# An electron on its way to the lower continuum

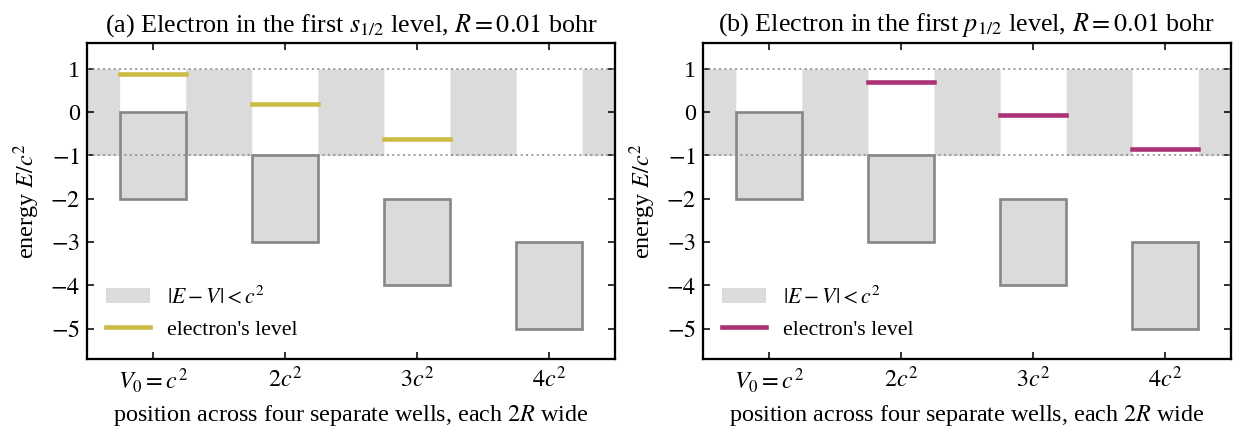

Put one electron in the lowest $s_{1/2}$ level of a spherical well and deepen the well slowly. The yellow lines in panel (a) show where the Dirac equation places it at the first three of four depths $V_0$. Energies include the rest energy $c^2$ (atomic units), and the well has a sharp edge at radius $R$. Grey marks energies at which the electron's wave decays instead of oscillating.

By the third well, something has opened beneath the electron. Follow the white column down past the lower dotted line: it now meets white space on both sides. At those energies a wave oscillates inside and outside alike, with no barrier between. This is the overlap behind Klein's 1929 paradox, and it exists as soon as $V_0>2c^2$. Yet the electron is still bound, because its own line has grey on either side. What matters for it is a second, larger depth, at which its level reaches $-c^2$.

The figure lets you estimate that depth. A level falls at the rate $dE/dV_0=-p_{\rm in}$, where $p_{\rm in}$ is the probability of finding the electron inside the well. The two drops between successive yellow lines, about 0.7 and 0.8, are therefore averages of $p_{\rm in}$. Divide the distance still separating the third line from the lower dotted line by the latest drop, and the exit comes out about half a $c^2$ beyond that well. Exact matching at the wall gives $V_0=3.50\,c^2$, which is why the fourth well in (a) has no line.

For heavy nuclei the corresponding quantity is the critical charge. With the nucleus's finite size included, theory puts the arrival of the $1s$ level at the lower continuum near $Z\approx170$. No known nucleus has so much charge, but two uranium nuclei in close collision briefly combine $Z=184$. This motivated decades of heavy-ion experiments.

The predicted signal depends on how full the level is when it crosses $-c^2$. An $s_{1/2}$ level has two places, one for each spin orientation. Our electron occupies one, and the Pauli principle blocks only that one. The other can be filled from the vacuum while a positron escapes; a second electron would block this too. An experiment therefore needs both a supercritical charge and at least one hole in the right shell.

The right shell can be read from the fourth well. Compare the panels there: a $p_{1/2}$ electron is still bound at a depth where the $s_{1/2}$ level has already left the gap. A $p_{1/2}$ hole would not yet open the positron channel; an $s_{1/2}$ hole would.

The well itself is a model, with a radius of about 530 fm, far larger than any nucleus. Its levels describe one electron in a fixed potential, so they locate the threshold but leave out the vacuum's response beyond it.